\section*{Two energies are enough: the donor partition sum and its spatial cut}

\subsection*{Premises}

I treat a donor that binds at most one electron in a hydrogenic potential, under a single isotropic conduction band of effective mass $m^*$. Level $n$ lies $E_D/n^2$ below the band edge and holds $n^2$ orbital states, each with two spin directions. Energies inside the neutral donor are counted from its ground level, and $x=E_D/kT$. With levels up to $n=M$ kept, the internal partition sum is
\begin{equation}
Z_M(x)=\sum_{n=1}^{M}2n^2\,e^{-x(1-1/n^2)}=2+W_M(x),
\label{ladder}
\end{equation}
where $W_M$ collects the excited levels, $n\ge 2$. I take $M\ge 2$ throughout.

Every excited term is at least $2n^2e^{-x}$. At any nonzero temperature the terms therefore become arbitrarily large as $n\to\infty$, and the sum has no limit as $M\to\infty$. I want the rate of this divergence and the effect of a cut in space, from a model small enough to solve by hand.

\subsection*{The smallest model}

I move all excited levels up to the band edge and keep their degeneracies. Two energies remain: $0$, with 2 states, and $E_D$, with $G_M$ states. A single energy would leave no excited part, so two is the minimum. From $\sum_{n=1}^{M}n^2=M(M+1)(2M+1)/6$ I get
\begin{equation}
G_M=\sum_{n=2}^{M}2n^2=\frac{M(M+1)(2M+1)}{3}-2 ,
\label{G}
\end{equation}
and the model is solved:
\begin{equation}
z_M=2+G_M e^{-x},\qquad
p_M=\frac{G_M}{G_M+2e^{x}} .
\label{two}
\end{equation}
Here $p_M$ is the probability that a neutral donor is excited. Its mean excitation energy is $-E_D\,d\ln z_M/dx=E_D\,p_M$.

The divergence is now explicit. Since $G_M/M^3\to 2/3$, the excited weight grows as $\frac23M^3e^{-x}$. At fixed $x$ this drives $p_M$ to 1: without a cut, a neutral donor would have zero probability of being in its ground level at any nonzero temperature.

\subsection*{Where to cut}

For the orbital with $l=n-1$ the radial density is proportional to $r^{2n}e^{-2r/(na^*)}$, with $a^*$ the effective Bohr radius. Setting the derivative of its logarithm to zero gives $2n/r=2/(na^*)$, so the maximum is at $r=n^2a^*$. I take this as the size of level $n$.

With $N$ donors per volume, each has on average a sphere of radius $r_s$, defined by $\frac{4\pi}{3}r_s^3N=1$. My cut keeps the levels that fit into this sphere:
\begin{equation}
\nu=\sqrt{r_s/a^*},\qquad r_s=\left(\frac{3}{4\pi N}\right)^{1/3},\qquad M=\lfloor\nu\rfloor .
\label{cut}
\end{equation}
Putting $\nu$ for $M$ in the leading term gives
\begin{equation}
\frac23\,\nu^3e^{-x}=\frac{e^{-x}}{\sqrt{3\pi N a^{*3}}} .
\label{law}
\end{equation}
This is the general statement: the excited part is proportional to $(Na^{*3})^{-1/2}$. Because $\nu-1<M\le\nu$, the ratio $M/\nu$ tends to 1 as $Na^{*3}\to0$, and $G_Me^{-x}$ divided by (\ref{law}) tends to 1 as well. The integer cut makes $G_M$ a staircase in $N$, and (\ref{law}) is its dilute limit.

\subsection*{What the collapse of the levels costs}

For $n\ge2$ the Boltzmann factors in (\ref{ladder}) lie between $e^{-x}$ and $e^{-3x/4}$. Hence
\begin{equation}
G_Me^{-x}\le W_M\le G_Me^{-3x/4}.
\label{bounds}
\end{equation}
The two-energy model is a lower bound. To see how the gap grows with $M$, I use $y\le e^y-1\le y\,e^y$ for $y=x/n^2\le x/4$:
\begin{equation}
2x(M-1)e^{-x}\le W_M-G_Me^{-x}\le 2x(M-1)e^{-3x/4}.
\label{gap}
\end{equation}
The gap is linear in $M$, while the sum itself is cubic. Expanding one order further at fixed $x$, I find
\begin{equation}
W_M=e^{-x}\left[\frac23M^3+M^2+\left(\frac13+2x\right)M+O(1)\right].
\label{expand}
\end{equation}
The level spacing first enters in the term linear in $M$. The hydrogenic ladder and the two-energy donor thus share both the cubic and the quadratic term.

The order of limits matters. At fixed $M$ the $n=2$ term alone gives $W_M\ge8e^{-3x/4}$, so $W_M/(G_Me^{-x})\ge(8/G_M)e^{x/4}$, which has no bound as the temperature falls. Equation (\ref{law}) is a law for small $N$ at fixed $x$, not for small $T$ at fixed $N$.

\subsection*{Numbers for a model donor in CdTe}

I set $N=$ 10¹⁵ cm$^{-3}$. The static dielectric constant of zinc-blende CdTe is $\varepsilon=10.2$ at 300 K (compiled value, Rakita 2019), and I assume that it holds at all temperatures used here. The mass is an assumed parameter, $m^*=0.1\,m_e$, so the results below belong to this model donor. With the Hartree energy $E_h$ and the Bohr radius $a_0$,
\begin{equation}
E_D=\frac{m^*}{m_e}\frac{E_h}{2\varepsilon^2},\qquad
a^*=\varepsilon\,\frac{m_e}{m^*}\,a_0 .
\end{equation}
This gives $E_D=13.1$ meV, $a^*=5.40$ nm, $r_s=62.0$ nm and $\nu=3.39$. The cut keeps $M=3$, and the two models read
\begin{align}
z_3&=2+26\,e^{-x},\\
Z_3&=2+8e^{-3x/4}+18e^{-8x/9}.
\end{align}
The continuous prefactor $\frac23\nu^3$ is 26.0, against $G_3=26$. I read nothing general into this match: while $M$ stays at 3, $\frac23\nu^3$ runs from $\frac23\cdot3^3$ up to $\frac23\cdot4^3$, and $G_3$ does not move.

The excited weights, to be compared with the ground weight 2, are:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $x$ & $G_3e^{-x}$ & $W_3$ & $G_3e^{-3x/4}$\\
\hline
300 & 0.506 & 15.7 & 17.0 & 17.8\\
77 & 1.97 & 3.62 & 4.95 & 5.93\\
20 & 7.59 & 0.0132 & 0.0482 & 0.0878
\end{tabular}
\end{center}

At 77 K the excited levels outweigh the ground level in both models. The probability of finding a neutral donor excited is 0.644 with two energies and 0.712 with the ladder.

To compare with the general statement I hold $x$ at its 77 K value and raise $M$. Both excited weights are divided by $\frac23M^3e^{-x}$:

\begin{center}
\begin{tabular}{ccc}
$M$ & two energies & ladder\\
\hline
3 & 1.444 & 1.972\\
30 & 1.050 & 1.057\\
300 & 1.005 & 1.005
\end{tabular}
\end{center}

Both columns approach 1. The approach is slow in terms of doping: (\ref{cut}) gives $\nu\propto N^{-1/6}$, so each factor of 10 in $\nu$ takes a factor of $10^6$ in $N$. At $M=3$ the cubic term alone underestimates both models.

On every step the two-energy staircase crosses the straight line of the dilute limit (\ref{law}), while the ladder's staircase lies above that of the two-energy model and draws closer to it in ratio as $N$ falls. Plotted are the excited weights against $N$ on logarithmic axes, with $M$ set by the cut (\ref{cut}) and with $T=77$ K, $\varepsilon$ and $m^*$ held fixed.

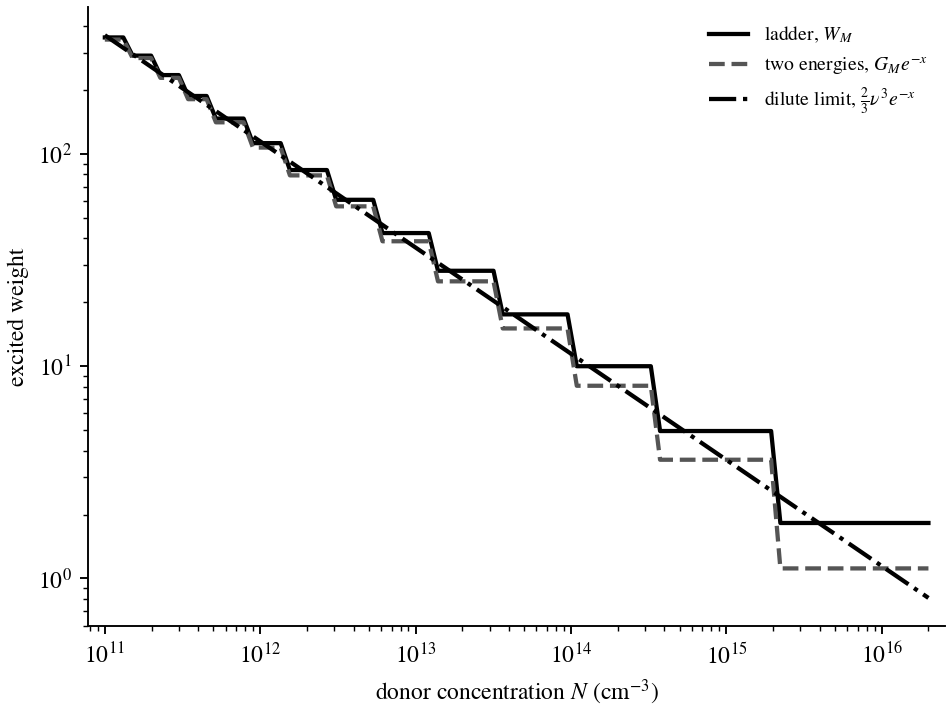

\subsection*{When may the excited levels be dropped?}

I call them negligible when their weight is at most a fraction $\delta$ of the ground weight, $W_M\le2\delta$. The bounds (\ref{bounds}) turn this into
\begin{equation}
\text{necessary: } x\ge\ln\frac{G_M}{2\delta},\qquad
\text{sufficient: } x\ge\frac43\ln\frac{G_M}{2\delta},
\label{crit}
\end{equation}
for $\delta\le G_M/2$. In the two-energy model the first condition is also sufficient.

In the dilute limit $G_M/2$ may be replaced by $\nu^3/3$. The first condition then says that $E_D/kT$ must exceed $\ln(\nu^3/3)$ by $\ln(1/\delta)$. In the same limit this is the threshold of the full ladder too. At $x=\ln(G_M/2\delta)$ the upper bound in (\ref{gap}) is $2x(M-1)(2\delta/G_M)^{3/4}$, which falls as $M^{-5/4}\ln M$, and so $W_M\to2\delta$.

For $M=3$ the two thresholds are still apart. I take $\delta=0.05$. The two-energy model asks for $x\ge5.56$, or $T\le27.3$ K. Solving $W_3=2\delta$ for the ladder gives $x\ge6.69$, or $T\le22.7$ K. The sufficient bound in (\ref{crit}) is $x\ge7.41$. The excess of the ladder threshold over $\ln(\nu^3/3)$ is 4.13, where the dilute form would ask for $\ln(1/\delta)=3.00$.

Equal weights of ground and excited levels, $\delta=1$, occur at 59.2 K with two energies and at 49.7 K with the ladder.

\subsection*{Consequence for the carrier concentration}

The partition sum replaces the spin factor 2 in the donor occupation. Let $\mu$ be the chemical potential counted from the band edge. The ionised donor has weight 1 and the neutral donor has weight $Z\,e^{x+\mu/kT}$, so
\begin{equation}
\frac{N^0}{N^+}=Z\,e^{x+\mu/kT}.
\end{equation}
I assume no compensation, so the electron concentration is $n_e=N^+$, and a nondegenerate band, $n_e=N_ce^{\mu/kT}$ with $N_c=2(m^*kT/2\pi\hbar^2)^{3/2}$. Eliminating $\mu$ gives
\begin{equation}
\frac{n_e^2}{N-n_e}=K=\frac{N_ce^{-x}}{Z},\qquad
n_e=\frac K2\left(\sqrt{1+\frac{4N}{K}}-1\right).
\label{ne}
\end{equation}
The left side of the first relation increases with $n_e$, so a larger $Z$ means fewer free electrons. An uncut sum would give $K=0$ and no free electrons at all.

At 77 K the ionised fraction $n_e/N$ is 0.890 with $Z=2$, 0.769 with the two-energy sum $z_3$, and 0.737 with the ladder sum $Z_3$. In all three cases $n_e$ is below one hundredth of $N_c$, which agrees with the nondegenerate premise. The two-energy donor moves the fraction in the same direction as the ladder and by a smaller amount, as the lower bound in (\ref{bounds}) requires.